# Athermal unlocking stress of a solute-decorated dislocation

## Premises and conventions

I define the unlocking stress $\tau_c$ as the largest resolved shear stress under which a dislocation remains held by the row of solutes it has trapped. I derive it from six premises.

**P1. Geometry.** The dislocation is a straight line along $z$ and glides in a plane with unit normal $\hat{\mathbf m}$. Its Burgers vector lies in that plane and has length $b$ and direction $\hat{\mathbf b}$. The coordinate $x$ lies in the glide plane, perpendicular to the line.

**P2. Rigid line.** The line moves as a whole, so that a single displacement $x$ describes its position.

**P3. Solutes.** There are $n$ identical solutes per unit length of line. They stay fixed in the crystal during loading, their wells are all centred on $x=0$, and their interaction energies with the line add.

**P4. Binding potential.** Each solute contributes the energy

$$U(x)=-\frac{E_b}{1+x^2/r_0^2},\qquad E_b>0,\quad r_0>0. \tag{1}$$

The zero of energy is the line far from the solute. Thus $E_b$ is the binding energy, counted positive, and $r_0$ is the half-width of the well at half its depth.

**P5. Load.** The applied stress tensor $\boldsymbol\sigma$ is uniform, with tension counted positive. The applied stress and the solutes supply all the static forces on the line: I set lattice resistance, image forces and the forces of other dislocations to zero.

**P6. Athermal, overdamped motion.** There are no thermal fluctuations and no inertia. The velocity of the line is the net force per unit length divided by a constant drag coefficient $B>0$.

## Step 1. The force of the applied stress

When a length $L$ of line advances by $dx$, it sweeps the area $L\,dx$. Across this area the two halves of the crystal slip past each other by the Burgers vector. The traction on the glide plane is $\boldsymbol\sigma\cdot\hat{\mathbf m}$, so the applied stress does the work

$$dW=\tau\,b\,L\,dx,\qquad \tau=\hat{\mathbf b}\cdot\boldsymbol\sigma\cdot\hat{\mathbf m}. \tag{2}$$

Here $\tau$ is the resolved shear stress, and I orient $x$ so that positive $\tau$ drives the line towards positive $x$. The force per unit length is $\tau b$, which is the glide component of the Peach–Koehler force. Since $U$ is even in $x$, reversing $\tau$ mirrors the problem, and I take $\tau\ge 0$ from here on.

The length $L$ carries $nL$ solutes, and by P2 and P3 each has the energy $U(x)$. Subtracting the work of the load and dividing by $L$, I obtain the enthalpy per unit length,

$$g(x)=nU(x)-\tau b x. \tag{3}$$

The net force per unit length is $-dg/dx=\tau b-nU'(x)$.

## Step 2. The restoring force of one solute

I write $F(x)=U'(x)$ for the force with which one solute pulls the line back, counted positive towards negative $x$. Differentiating (1) with the chain rule gives

$$F(x)=\frac{2E_b\,x/r_0^2}{\left(1+x^2/r_0^2\right)^2}.$$

To remove the parameters I introduce a reduced displacement $u$, a reduced stress $s$ and a reduced force $f$:

$$u=\frac{x}{r_0},\qquad s=\frac{\tau b r_0}{nE_b},\qquad f(u)=\frac{2u}{(1+u^2)^2}. \tag{4}$$

Then $F=(E_b/r_0)f(u)$, and (3) becomes

$$\frac{g}{nE_b}=-\frac{1}{1+u^2}-su. \tag{5}$$

The line is at rest where $dg/dx=0$, that is, where

$$\tau b=nF(x),\qquad\text{or equivalently}\qquad f(u)=s. \tag{6}$$

For $s>0$ every solution has $u>0$, because $f$ has the sign of $u$. The function $f$ is continuous, vanishes at $u=0$ and decays as $2/u^3$ at large $u$. It therefore has a finite maximum, and (6) has no solution once $s$ exceeds it.

## Step 3. The largest restoring force

By the product rule,

$$f'(u)=\frac{2}{(1+u^2)^2}-\frac{8u^2}{(1+u^2)^3}=\frac{2(1-3u^2)}{(1+u^2)^3}. \tag{7}$$

The denominator is positive, so the sign of $f'$ is that of $1-3u^2$. On the positive axis $f$ rises up to

$$u_c=\frac{1}{\sqrt3}$$

and falls beyond it. Since $f'$ is proportional to $U''$, this is the inflection point of the well. There $1+u_c^2=4/3$, and the value of the maximum is

$$f_c=f(u_c)=\frac{2}{\sqrt3}\cdot\frac{9}{16}=\frac{3\sqrt3}{8}. \tag{8}$$

To bound $f$ on the whole axis, I put $f_c-f$ over a common denominator and factor the quartic numerator:

$$f_c-f(u)=f_c\,\frac{(u-u_c)^2\left[(u+u_c)^2+\tfrac83\right]}{(1+u^2)^2}. \tag{9}$$

The square bracket and the denominator are positive. Hence $f(u)\le f_c$ for every real $u$, with equality at the single point $u_c$. In physical units, one solute can exert at most

$$F_{\max}=\frac{3\sqrt3}{8}\,\frac{E_b}{r_0},\qquad\text{at}\quad x_c=\frac{r_0}{\sqrt3}. \tag{10}$$

For the expansions below I also need the curvature of the force law. Differentiating (7) once more gives

$$f''(u)=\frac{24u\,(u^2-1)}{(1+u^2)^4},\qquad f''(u_c)=-\frac{27\sqrt3}{16}=-\frac92\,f_c. \tag{11}$$

## Step 4. Equilibria and their stability

The monotonic rise and fall of $f$ fix the number of solutions of (6). Their stability follows from the curvature of the enthalpy,

$$\frac{d^2g}{dx^2}=\frac{nE_b}{r_0^2}\,f'(u).$$

- **For $0<s<f_c$** there are two solutions, $u_1<u_c<u_2$. At $u_1$ the slope $f'$ is positive, so $g$ has a local minimum: this is the locked state. At $u_2$ the slope is negative, so $g$ has a local maximum: this is the top of the barrier.
- **For $s=f_c$** the two solutions coincide at $u_c$, where the first and second derivatives of $g$ both vanish.
- **For $s>f_c$** there is no solution, and $g$ decreases monotonically with $x$.

I follow the locked state as the stress is raised slowly from zero. Differentiating $f(u_1)=s$ gives

$$\frac{du_1}{ds}=\frac{1}{f'(u_1)}>0.$$

At small stress $f'\to2$, so the displacement starts out linearly, as $x_1\simeq\tau b r_0^2/(2nE_b)$. It then grows monotonically and reaches $x_c$ when $s$ reaches $f_c$. At that point $f'(u_1)\to0$ and the compliance $du_1/ds$ diverges.

## Step 5. Breakaway

It remains to show that the line stays locked as long as an equilibrium exists and escapes when none does. By P6 its equation of motion is

$$B\,\frac{dx}{dt}=\tau b-nF(x)=\frac{nE_b}{r_0}\,\bigl[s-f(u)\bigr]. \tag{12}$$

Let the line start at $u=0$ under a constant load with $0<s\le f_c$. Its velocity is positive until it reaches the first zero of the bracket. The right side of (12) is smooth, so solutions are unique and the trajectory cannot cross a rest point. The line therefore approaches $u_1$ without overshooting it.

The line also stays locked under a load that varies in time within $0\le s\le f_c$. At $u=u_c$ the bracket equals $s-f_c\le0$, so the line cannot move beyond $u_c$, whether the load is applied suddenly or slowly.

For a constant load with $s>f_c$, inequality (9) gives, at every position,

$$B\,\frac{dx}{dt}\ge\frac{nE_b}{r_0}\,(s-f_c)>0.$$

The velocity has a positive lower bound, so the line passes any given distance in a finite time. By P2 it leaves all its solutes together. Far from them $F\to0$, and the velocity tends to the free value $\tau b/B$.

The boundary between holding and escape is thus $s=f_c$. Restoring the units with (4), I arrive at the result:

$$\boxed{\;\tau_c=\frac{nF_{\max}}{b}=\frac{3\sqrt3}{8}\,\frac{nE_b}{b\,r_0},\qquad x_c=\frac{r_0}{\sqrt3}\;} \tag{13}$$

Neither the length of the line nor the drag coefficient enters (13). The stress is proportional to the number of solutes per unit length, whereas the critical displacement is set by $r_0$ alone. At fixed binding energy, halving the width of the well doubles the unlocking stress, because the same energy is spent over half the distance.

From (1), $U(x_c)=-\tfrac34E_b$. The line thus becomes unstable after climbing a quarter of the depth of the well. The applied stress supplies the remaining three quarters during the escape.

## Step 6. How the barrier vanishes

Below the threshold, the locked state is separated from escape by the enthalpy difference between $u_2$ and $u_1$. From (5), this barrier per unit length is

$$\Delta g=nE_b\int_{u_1}^{u_2}\bigl[f(u)-s\bigr]\,du=nE_b\left[\frac{1}{1+u_1^2}-\frac{1}{1+u_2^2}-s\,(u_2-u_1)\right]. \tag{14}$$

The integrand vanishes at both limits, so their motion contributes nothing when I differentiate with respect to the stress. With $x_1=r_0u_1$ and $x_2=r_0u_2$ I find

$$\frac{d\,\Delta g}{d\tau}=-b\,(x_2-x_1)<0.$$

The barrier therefore falls monotonically with increasing load.

To find its form near the threshold I set $\epsilon=1-\tau/\tau_c$ and $w=u-u_c$. Then $s=f_c(1-\epsilon)$, and Taylor's theorem with (11) gives

$$f(u)-s=f_c\left[\epsilon-\tfrac94w^2+O(w^3)\right].$$

To leading order the two equilibria lie at $w=\mp\tfrac23\sqrt\epsilon$. Between these limits,

$$\int\left(\epsilon-\tfrac94w^2\right)dw=\left(\tfrac43-\tfrac49\right)\epsilon^{3/2}=\tfrac89\,\epsilon^{3/2}.$$

Since $\tfrac89f_c=1/\sqrt3$, the barrier per solute is, to leading order in $\epsilon$,

$$\frac{\Delta g}{n}\simeq\frac{E_b}{\sqrt3}\left(1-\frac{\tau}{\tau_c}\right)^{3/2}. \tag{15}$$

A rigid segment of length $L$ has the barrier $L\,\Delta g$. For every $L$ this is positive below $\tau_c$ and vanishes at $\tau_c$. The force criterion (13) therefore also marks the stress at which escape ceases to need any activation energy, which is the meaning I give to "athermal".

## Step 7. Solutes with displaced centres

I now keep the line rigid but relax P3, letting the well of solute $i$ be centred on $x=r_0\xi_i$. I choose the origin so that the average $\langle\xi\rangle$ over the solutes is zero. The forces still add, so (6) becomes

$$s=\bigl\langle f(u-\xi)\bigr\rangle.$$

By (9), no term in the average exceeds $f_c$. The average reaches $f_c$ when $u-\xi_i=u_c$ for every $i$, which requires all the centres to coincide. Any spread of the centres therefore lowers the threshold below (13).

For small offsets I expand the average in $\xi$. The linear term drops out by the choice of origin, leaving

$$\bigl\langle f(u-\xi)\bigr\rangle=f(u)+\tfrac12\langle\xi^2\rangle f''(u)+O(\xi^3).$$

The correction moves the position of the maximum by an amount of order $\xi^2$. Because $f'(u_c)=0$, that shift changes the height of the maximum at order $\xi^4$. I may thus evaluate the correction at $u_c$, and (11) gives the threshold

$$\tau_c^{\rm spread}=\tau_c\left[1-\tfrac94\langle\xi^2\rangle+O(\xi^3)\right]. \tag{16}$$

## Step 8. A line that can bend

Next I restore P3 and relax P2. The line has a shape $y(z)$, its displacement along $x$, which is periodic with period $L$. One period contains $N=nL$ point solutes at positions $z_i$. As a further premise I take the energy of bowing to be quadratic in the slope, with a constant line tension $\Gamma>0$. The enthalpy of one period is

$$G=\int_0^L\left[\frac{\Gamma}{2}\,y'^2-\tau b\,y\right]dz+\sum_{i=1}^N U\bigl(y(z_i)\bigr).$$

Setting the first variation to zero and integrating by parts gives

$$\Gamma y''+\tau b=\sum_{i=1}^N F\bigl(y(z_i)\bigr)\,\delta(z-z_i), \tag{17}$$

where $\delta$ is the Dirac delta function. I integrate (17) over one period. The line-tension term drops out because $y'$ is periodic, and with (10) I obtain

$$\tau bL=\sum_{i=1}^N F\bigl(y(z_i)\bigr)\le NF_{\max}.$$

Hence no equilibrium exists above the stress (13), whatever the line tension and the spacing of the solutes. Equation (13) is an upper bound for the flexible line.

Equally spaced solutes attain this bound. Let the spacing be $\ell=1/n$, and let the line have the same displacement $x$ at every solute. Between neighbours, (17) reduces to $\Gamma y''=-\tau b$, whose solution is

$$y(z)=x+\frac{\tau b}{2\Gamma}\,z\,(\ell-z),\qquad 0\le z\le\ell. \tag{18}$$

At each solute the slope jumps from $-\tau b\ell/(2\Gamma)$ to $+\tau b\ell/(2\Gamma)$. Equation (17) requires $\Gamma$ times this jump to equal $F(x)$. The condition is $\tau b\ell=F(x)$, which is the force balance (6) of the rigid line.

To test stability I add a periodic perturbation $\eta(z)$. The change of enthalpy at second order is

$$\frac{\Gamma}{2}\int_0^L\eta'^2\,dz+\frac12\,U''(x)\sum_{i=1}^N\eta(z_i)^2.$$

For $0\le x<x_c$ we have $U''>0$, so neither term is negative. For both to vanish, $\eta$ must be constant and zero at the solutes, hence zero everywhere. The bowed line is therefore stable at every stress below $\tau_c$. At $x=x_c$ the second term disappears, and a constant $\eta$ costs nothing at second order. The mode that loses stability is the rigid translation, so for equal spacing simultaneous breakaway follows from the equations without P2.

At the threshold $\tau_cb\ell=F_{\max}$. The largest slope of the arcs (18), and their height at mid-span above the displacement at the solutes, are then

$$\theta_c=\frac{F_{\max}}{2\Gamma},\qquad d_c=\frac{F_{\max}\,\ell}{8\Gamma}. \tag{19}$$

## Range of validity

Equation (13) holds under P1–P6: fixed, identical, aligned solutes with additive wells of the form (1), a uniform stress, no other static force and no thermal activation. It also gives the limit of stability of a flexible line with equally spaced solutes, under the premise of Step 8 that the bowing energy is quadratic in the slope. For displaced centres on a rigid line, or unequal spacing on a flexible one, it is an upper bound.

## Numerical illustration: oxygen on a dislocation in Czochralski silicon

I model the decorated dislocation as a line carrying equally spaced oxygen atoms. The following round values are assumed parameters of the model, so the results are the model's and are not measured properties of silicon.

| Assumed parameter | Value |
|---|---|
| Burgers vector length $b$ | 0.38 nm |
| Binding energy per oxygen atom $E_b$ | 0.6 eV |
| Half-width of the well $r_0$ | 0.5 nm |
| Oxygen spacing $\ell=1/n$ | 10 nm |

**Threshold.** By (10), each oxygen atom holds the line with a force of at most 0.125 nN, reached at a displacement of 0.289 nm. Equation (13) then gives an unlocking stress of **32.9 MPa**.

Solving (6) at three loads below this threshold gives the locked position, the position of the barrier top and the barrier per oxygen atom:

| $\tau/\tau_c$ | $\tau$ (MPa) | $x_1$ (nm) | $x_2$ (nm) | $\Delta g/n$ from (14) (meV) | $\Delta g/n$ from (15) (meV) |
|---|---|---|---|---|---|
| 0.5 | 16.4 | 0.0861 | 0.693 | 141 | 122 |
| 0.9 | 29.6 | 0.193 | 0.412 | 11.2 | 11.0 |
| 0.99 | 32.5 | 0.257 | 0.323 | 0.347 | 0.346 |

The two positions close in on $x_c$ from either side. In the last row the leading-order form (15) agrees with the full barrier to within 1 percent.

Step 6 gives the barrier per oxygen atom in the full form (14) and the leading-order form (15), and I plot both against $\tau/\tau_c$ for $E_b$ = 0.6 eV. Both fall monotonically and vanish together as $(1-\tau/\tau_c)^{3/2}$ at the unlocking stress, here 32.9 MPa. At lower loads (15) underestimates the barrier, by an amount that grows as the load is reduced.

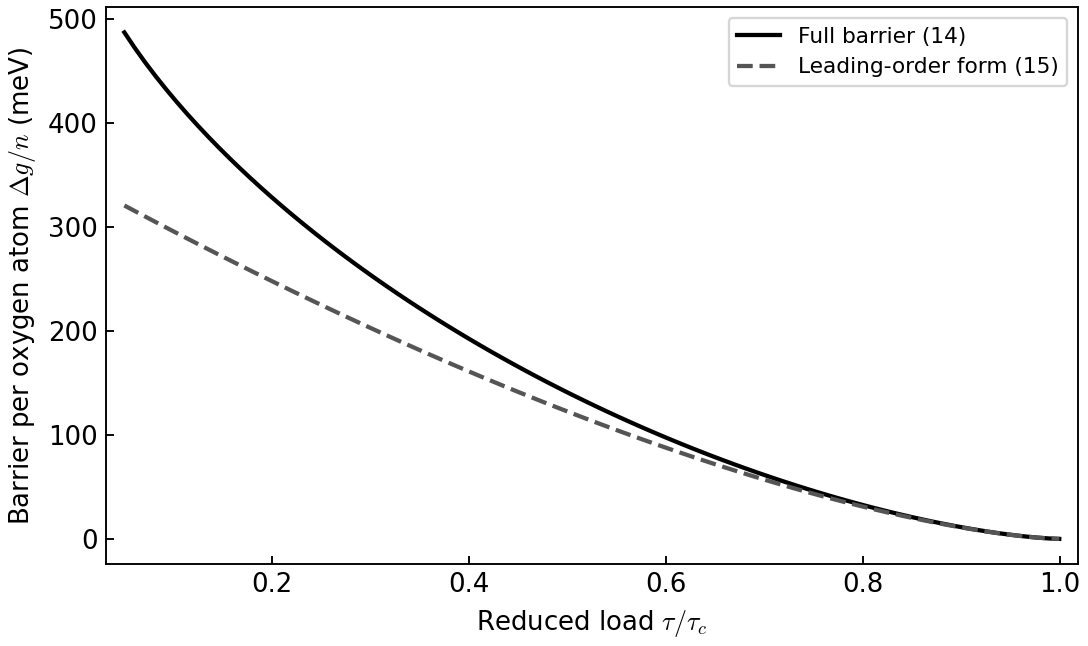

**Bowing.** I use the compiled elastic constants of silicon (Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. In the cubic axes, numbered 1, 2, 3, I assume the slip system $\hat{\mathbf m}=(1,1,1)/\sqrt3$, $\hat{\mathbf b}=(1,0,-1)/\sqrt2$.

A simple shear $\gamma$ on this system has the strains $e_{11}=-e_{33}=\gamma/\sqrt6$ and $2e_{12}=-2e_{23}=\gamma/\sqrt6$, with the other components zero. Its energy density is $(C_{11}-C_{12}+C_{44})\gamma^2/6$. Equating this to $\mu\gamma^2/2$ defines the shear modulus $\mu=(C_{11}-C_{12}+C_{44})/3$, which is 60.4 GPa.

I assume the line tension $\Gamma=\mu b^2/2$, which is 4.36 nN. Equation (19) then gives a largest slope of 0.0143 and a bow-out of 0.0358 nm at the threshold. The bow-out is less than a tenth of $r_0$, so the line stays straight to that accuracy up to breakaway.

**Thermal load.** I place the dislocation in a thin skin on a (001) face of a thick crystal, with the skin cooler than the body by $\Delta T$. The linear expansion coefficient $\alpha$ is 2.6 ppm/K, the compiled value at 293 K (Kaye and Laby). In the model I assume that $\alpha$ and the elastic constants do not depend on temperature, and that the body holds the in-plane dimensions of the skin fixed.

The suppressed contraction leaves the elastic strains $e_{11}=e_{22}=\alpha\,\Delta T$. The free face requires $\sigma_{33}=0$, so $e_{33}=-2(C_{12}/C_{11})\,\alpha\,\Delta T$. Hooke's law then gives the biaxial tension

$$\sigma_{11}=\sigma_{22}=M\alpha\,\Delta T,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},$$

where $M$ is 180 GPa. By (2), the resolved shear stress on the assumed slip system is $\tau=\sigma_{11}/\sqrt6$. Setting it equal to (13) gives the critical temperature difference

$$\Delta T_c=\frac{\sqrt6\,\tau_c}{M\alpha}=\frac{9\sqrt2}{8}\,\frac{nE_b}{b\,r_0\,M\alpha}.$$

The model dislocation breaks away from its oxygen atoms when the biaxial tension exceeds 80.5 MPa, that is, when the skin is more than 172 K cooler than the body.